# Two silicon spins joined by a resonator: notes beside the $1/\sqrt{C}$ swap error

## The problem

Two electron spins in silicon quantum dots couple equally to one resonator mode. The following rates are assumed parameters of a model device:

- spin–resonator coupling $g$: 5 × 10⁷ s$^{-1}$, as an angular frequency;
- energy decay rate $\kappa$ of the resonator: 4 × 10⁶ s$^{-1}$;
- energy decay rate $\gamma$ of each spin: 2 × 10⁴ s$^{-1}$.

The spins have equal angular frequency $\omega_s$, the resonator has $\omega_c$, and the detuning $\Delta=\omega_s-\omega_c>0$ can be chosen. One spin starts excited, the other in its ground state, and the resonator is empty. The excitation is to be moved completely to the other spin.

(a) Find the effective interaction and the swap time.
(b) Find the detuning with the least loss, and that loss.
(c) By what factor does the loss grow if the detuning is set to twice the best value?
(d) A loss of 0.005 is wanted. What must $g$ be, or $\kappa$ alone, or $\gamma$ alone?

**Premises.** The coupling has the rotating-wave form written below. Both decay channels are memoryless, independent and at zero temperature, and there is no pure dephasing. The detuning satisfies $\Delta\gg g,\kappa,\gamma$, and the total loss is small. The coupling is ramped on and off equally for both spins, slowly enough that the states follow, yet in a time short compared with the swap.

## The solution, line by line

### 1. Beside "virtual photons give $\hbar(g^2/\Delta)S_+S_-$"

*Where does the photon go?* Write $e$ and $g$ inside kets for the excited and ground spin states. Let $S_\pm=\sigma_{1\pm}+\sigma_{2\pm}$ and $S_z=(\sigma_{1z}+\sigma_{2z})/2$, so that $[S_+,S_-]=2S_z$ and $[S_z,S_\pm]=\pm S_\pm$. The model is

$$\frac{H}{\hbar}=\omega_c a^\dagger a+\omega_s S_z+g\,(a^\dagger S_-+aS_+).$$

The number $a^\dagger a+S_z$ is conserved. Subtracting $\omega_c$ times it leaves $H_0+V$, in units of $\hbar$, with

$$H_0=\Delta S_z,\qquad V=g\,(a^\dagger S_-+aS_+).$$

Choose the anti-Hermitian operator

$$X=\frac{g}{\Delta}\,(aS_+-a^\dagger S_-).$$

The commutators of $S_z$ give $[X,H_0]=-V$. Hence the first-order coupling cancels in

$$e^{X}(H_0+V)e^{-X}=H_0+\tfrac12[X,V]+O(g^3/\Delta^2).$$

The remaining commutator is

$$\tfrac12[X,V]=\frac{g^2}{\Delta}\left(aa^\dagger S_+S_--a^\dagger a\,S_-S_+\right)=\frac{g^2}{\Delta}\left(S_+S_-+2a^\dagger a\,S_z\right).$$

With no photon in the transformed frame, the interaction is $\hbar(g^2/\Delta)S_+S_-$. The transformation has not removed the photon from the laboratory states. It has moved it into their definition, which matters in comment 5.

### 2. Beside "in vacuum"

*What would a photon change?* The extra term is $2a^\dagger a\,S_z\,g^2/\Delta$. On $|eg\rangle$ and $|ge\rangle$ one has $S_z=0$, so a fixed photon number leaves the exchange between these two states unchanged at this order. On $|ee\rangle$ and $|gg\rangle$ it adds opposite phases. The vacuum premise therefore serves the phases of the full two-spin gate, and the loss calculation below uses it too.

### 3. Beside "an exchange, and one-axis twisting"

*Which part moves the excitation?* Expanding the product gives

$$S_+S_-=\sigma_{1+}\sigma_{1-}+\sigma_{2+}\sigma_{2-}+\left(\sigma_{1+}\sigma_{2-}+\sigma_{2+}\sigma_{1-}\right).$$

The bracket is an exchange with rate $J=g^2/\Delta$. The same operator also reads

$$S_+S_-=\mathbf S^2-S_z^2+S_z.$$

The term $-JS_z^2$ is the one-axis twisting. It is diagonal in the product states and by itself moves nothing from one spin to the other. The swap comes from $J\mathbf S^2$, which separates the symmetric state $(|eg\rangle+|ge\rangle)/\sqrt2$ from the antisymmetric one by $2J$. Within the triplet, $\mathbf S^2$ is a constant, and there the twisting and the linear term in $S_z$ remain.

### 4. Beside "a full swap takes $\pi\Delta/(2g^2)$"

*Why $\pi/2$, and is this the SWAP gate?* In the basis $|eg\rangle,|ge\rangle$ the effective Hamiltonian is $\hbar J$ times the matrix whose four entries are 1. Its eigenvalues are $2\hbar J$ and 0. Starting from $|eg\rangle$, the amplitudes are

$$c_{eg}=\frac{e^{-2iJt}+1}{2},\qquad c_{ge}=\frac{e^{-2iJt}-1}{2}.$$

The first one vanishes for the first time at

$$t_s=\frac{\pi}{2J}=\frac{\pi\Delta}{2g^2},$$

where $c_{ge}=-1$. In the same time $|gg\rangle$ gains no phase from $S_+S_-$, while $|ee\rangle$, with eigenvalue 2, gains the factor $-1$. A local phase factor $i$ for each excited spin turns these results into $-i$ for the exchanged states and $+1$ for $|ee\rangle$. The gate is thus an iSWAP-type gate (here with $-i$), and differs from SWAP by that phase. This answers the formula part of (a).

### 5. Beside "with loss $\kappa/\Delta$"

*How many photons are there, if they are virtual?* A state $|s,0\rangle$ of the transformed frame is $e^{-X}|s,0\rangle$ in the laboratory frame. To first order its photon part is

$$-X|s,0\rangle=\frac{g}{\Delta}\,a^\dagger S_-|s,0\rangle .$$

The mean photon number is the squared norm of this part:

$$\bar n=\frac{g^2}{\Delta^2}\,\langle S_+S_-\rangle .$$

Since $S_+S_-$ commutes with the effective Hamiltonian, $\bar n$ stays constant during the swap. For $|eg\rangle$ the expectation value is 1, so $\bar n=g^2/\Delta^2$. The symmetric state has twice this number and the antisymmetric state has none; $|eg\rangle$ contains half of each.

The resonator loses energy quanta at the rate $\kappa\bar n$. The spin excitation decays at the rate $\gamma$, up to a relative correction $g^2/\Delta^2$ from the part that resides in the resonator. Over one swap the leading loss is

$$\varepsilon=\left(\gamma+\kappa\frac{g^2}{\Delta^2}\right)t_s=\frac{\pi}{2}\left(\frac{\gamma\Delta}{g^2}+\frac{\kappa}{\Delta}\right).$$

The first term grows with detuning because the swap becomes slower. The second falls because the photon number drops as $1/\Delta^2$ while the time grows as $\Delta$.

### 6. Beside "loss", used as if it meant "error"

*Are the two equal?* A decay event leaves $|gg\rangle$ and an empty resonator, which is orthogonal to the wanted state, so every such event counts fully as an error. Without an event, the symmetric and antisymmetric parts shrink at different rates $\Gamma_S$ and $\Gamma_A$. The overlap with the wanted state is then

$$\left(\frac{e^{-\Gamma_S t_s/2}+e^{-\Gamma_A t_s/2}}{2}\right)^2\simeq1-\frac{(\Gamma_S+\Gamma_A)t_s}{2}.$$

With $\Gamma_S=\gamma+2\kappa g^2/\Delta^2$ and $\Gamma_A=\gamma$, the subtracted term is again $\varepsilon$. Loss and state error agree to first order.

*And for other inputs?* $|gg\rangle$ loses nothing. For $|ee\rangle$ there are two spin excitations and $\langle S_+S_-\rangle=2$, so both loss terms double. The four product inputs have losses $0,\varepsilon,\varepsilon,2\varepsilon$, whose mean is $\varepsilon$.

### 7. Beside "minimal at $\Delta=g\sqrt{\kappa/\gamma}$"

*Is a vanishing derivative enough?* Completing the square settles it without a derivative:

$$\frac{\gamma\Delta}{g^2}+\frac{\kappa}{\Delta}=\left(\frac{\sqrt{\gamma\Delta}}{g}-\sqrt{\frac{\kappa}{\Delta}}\right)^2+\frac{2\sqrt{\gamma\kappa}}{g}.$$

The square vanishes at

$$\Delta_*=g\sqrt{\frac{\kappa}{\gamma}},$$

and the minimum is

$$\varepsilon_*=\frac{\pi\sqrt{\kappa\gamma}}{g}=\frac{2\pi}{\sqrt C},\qquad C=\frac{4g^2}{\kappa\gamma}.$$

The factor 2 belongs to this convention for the cooperativity. With $C'=g^2/(\kappa\gamma)$ the same loss reads $\pi/\sqrt{C'}$. Both conventions here use energy decay rates.

**Numbers for (a) and (b).** The best detuning is

$\Delta_*=$ (5 × 10⁷ s$^{-1}$) × √[(4 × 10⁶ s$^{-1}$)/(2 × 10⁴ s$^{-1}$)] = 7.07 × 10⁸ s$^{-1}$.

The exchange rate is

$J=g^2/\Delta_*=$ (5 × 10⁷ s$^{-1}$)² / (7.07 × 10⁸ s$^{-1}$) = 3.54 × 10⁶ s$^{-1}$,

and the swap time is

$t_s=\pi/(2J)=$ 444 ns.

The spins contribute $\gamma t_s=$ 0.00889 and the resonator contributes $\kappa(g^2/\Delta_*^2)t_s=$ 0.00889. The two shares are equal, as the vanishing square requires. Their sum is $\varepsilon_*=$ 0.0178. The cooperativity is $C=$ 1.25 × 10⁵, and $2\pi/\sqrt C$ gives the same loss.

The total loss is least where the falling resonator share crosses the rising spin share, and it climbs more steeply towards small detunings than towards large ones. Plotted is the leading-order loss over one swap against $\Delta$, with $g=$ 5 × 10⁷ s$^{-1}$, $\kappa=$ 4 × 10⁶ s$^{-1}$ and $\gamma=$ 2 × 10⁴ s$^{-1}$ held fixed. The vertical line marks $\Delta_*=$ 0.707 ns$^{-1}$.

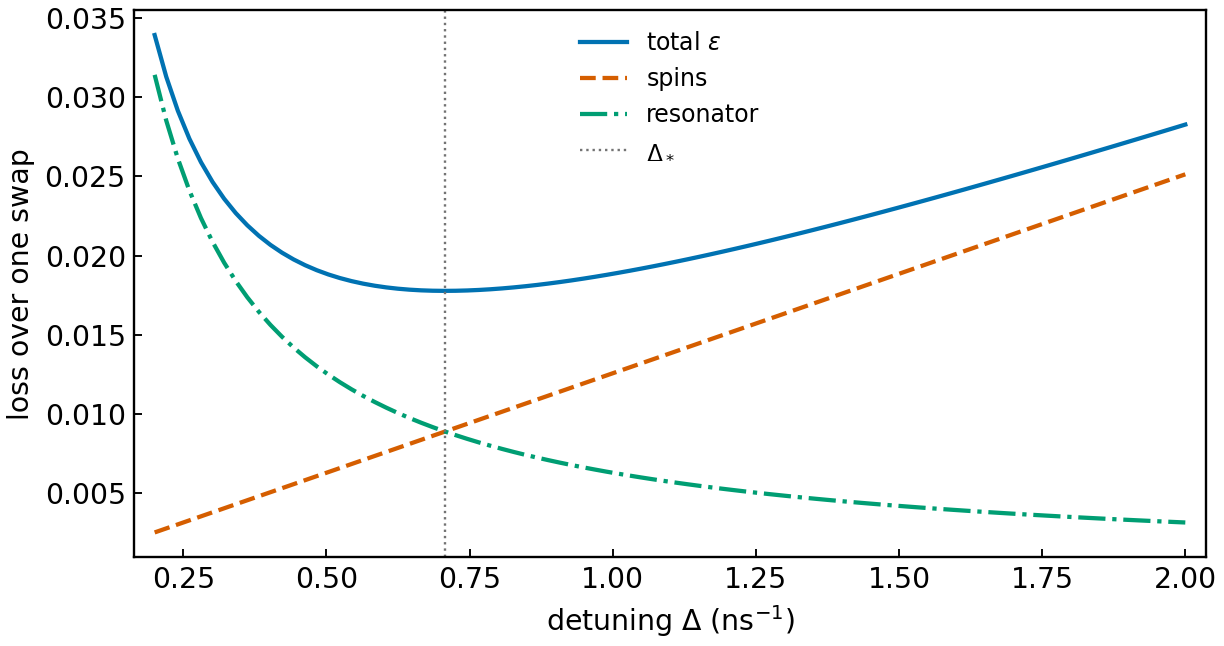

### 8. Beside "choose the optimum detuning"

*How carefully?* Put $\Delta=w\Delta_*$. Then

$$\varepsilon=\frac{\varepsilon_*}{2}\left(w+\frac1w\right).$$

For $w=2$ the factor is $5/4$, and the loss is 0.0222. This answers (c). Half the best detuning gives the same factor, but a swap that is four times faster than at $w=2$.

### 9. Beside "the dispersive regime"

*Does the optimum lie in it?* The derivation needs $\Delta\gg g$, and the optimum has $\Delta_*/g=\sqrt{\kappa/\gamma}$. A large cooperativity does not secure this; the condition is $\kappa\gg\gamma$. Here $\Delta_*/g=$ 14.1.

The next correction follows from the undamped one-excitation problem. The antisymmetric state does not couple to the resonator. The symmetric state couples to $|gg,1\rangle$ with strength $\sqrt2\,g$, and its shifted angular frequency is

$$E_S=\frac{\sqrt{\Delta^2+8g^2}-\Delta}{2}=\frac{2g^2}{\Delta}-\frac{4g^4}{\Delta^3}+\dots$$

The swap ends when $E_St=\pi$. Its duration therefore exceeds $\pi\Delta/(2g^2)$ by the relative amount $2g^2/\Delta^2$ to leading order, which at the optimum equals $2\gamma/\kappa=$ 0.0100. The unexpanded root gives 449 ns instead of 444 ns.

### 10. Beside the unmentioned ramp

*What if the coupling is switched on suddenly?* The laboratory state $|eg,0\rangle$ then is not one of the states that the effective Hamiltonian describes. To leading order it has a weight $g^2/\Delta^2$ in the photon-like eigenstate. At the optimum this weight is $\gamma/\kappa=$ 0.00500, more than a quarter of $\varepsilon_*$.

Without damping, the sudden start gives the photon probability

$$P(t)=\frac{4g^2}{\Omega^2}\sin^2\frac{\Omega t}{2},\qquad \Omega^2=\Delta^2+8g^2 .$$

Its time average is $2g^2/\Omega^2$, to leading order twice the $\bar n$ of comment 5. The factor in $\kappa/\Delta$ thus presupposes the smooth ramp. There is room for one: $\Delta_*t_s=(\pi/2)(\kappa/\gamma)=$ 314, so the swap lasts that many times $1/\Delta_*$.

### 11. Beside "identical spins"

*How identical?* Let the spin frequencies differ by $\delta$, with $|\delta|\ll\Delta$. The exchange then acts between levels separated by $\delta$, and the largest transfer probability is

$$P_{\max}=\frac{4J^2}{4J^2+\delta^2}.$$

The scale for matching the spins is $2J$, far below $\Delta$. Requiring $1-P_{\max}<\varepsilon_*$ gives

$$|\delta|<2J\sqrt{\frac{\varepsilon_*}{1-\varepsilon_*}},$$

or 9.51 × 10⁵ s$^{-1}$ for the present model.

### 12. Beside "increase the cooperativity"

*Are all ways equivalent?* The wanted loss fixes

$$C=\left(\frac{2\pi}{\varepsilon_*}\right)^2,$$

which is 1.58 × 10⁶ for a loss of 0.005. The minimum formula gives three ways to reach it:

$$g=\frac{\pi\sqrt{\kappa\gamma}}{\varepsilon_*},\qquad \kappa=\frac{(\varepsilon_*g/\pi)^2}{\gamma},\qquad \gamma=\frac{(\varepsilon_*g/\pi)^2}{\kappa}.$$

In each, the other two rates keep their original values and the detuning is reset to its optimum.

| Changed rate | New value (s$^{-1}$) | $\Delta_*/g$ | $t_s$ (ns) |
|---|---:|---:|---:|
| $g$ | 1.78 × 10⁸ | 14.1 | 125 |
| $\kappa$ | 3.17 × 10⁵ | 3.98 | 125 |
| $\gamma$ | 1580 | 50.3 | 1580 |

This answers (d). The first two times agree because half of the loss is $\gamma t_s$, hence $t_s=\varepsilon_*/(2\gamma)$. Lowering $\gamma$ reaches the same loss with a longer swap. Lowering $\kappa$ reduces $\Delta_*/g$, and the relative correction $2\gamma/\kappa$ to the swap time rises to 0.126. The three devices share one cooperativity and one leading-order loss, but not one margin for the dispersive expansion.

### 13. Beside the final number

*Do the approximations survive together?* For the original rates, let $c_1,c_2$ be the amplitudes of the two spin excitations and $c_3$ that of the photon. Until a decay event occurs they obey

$$i\dot c_{1,2}=-\frac{i\gamma}{2}c_{1,2}+gc_3,\qquad i\dot c_3=g(c_1+c_2)-\left(\Delta+\frac{i\kappa}{2}\right)c_3 .$$

Start from the equal superposition of the undamped antisymmetric state and the undamped, spin-like symmetric eigenstate. The latter has photon weight

$$p=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+8g^2}}\right).$$

Propagation for $t_s=$ 444 ns at $\Delta_*$, followed by projection on the exchanged superposition, gives an error of 0.0175. The formula $2\pi/\sqrt C$ gives 0.0178. The two agree within five percent, with the loss, the photon admixture and the small timing offset all included in the propagation.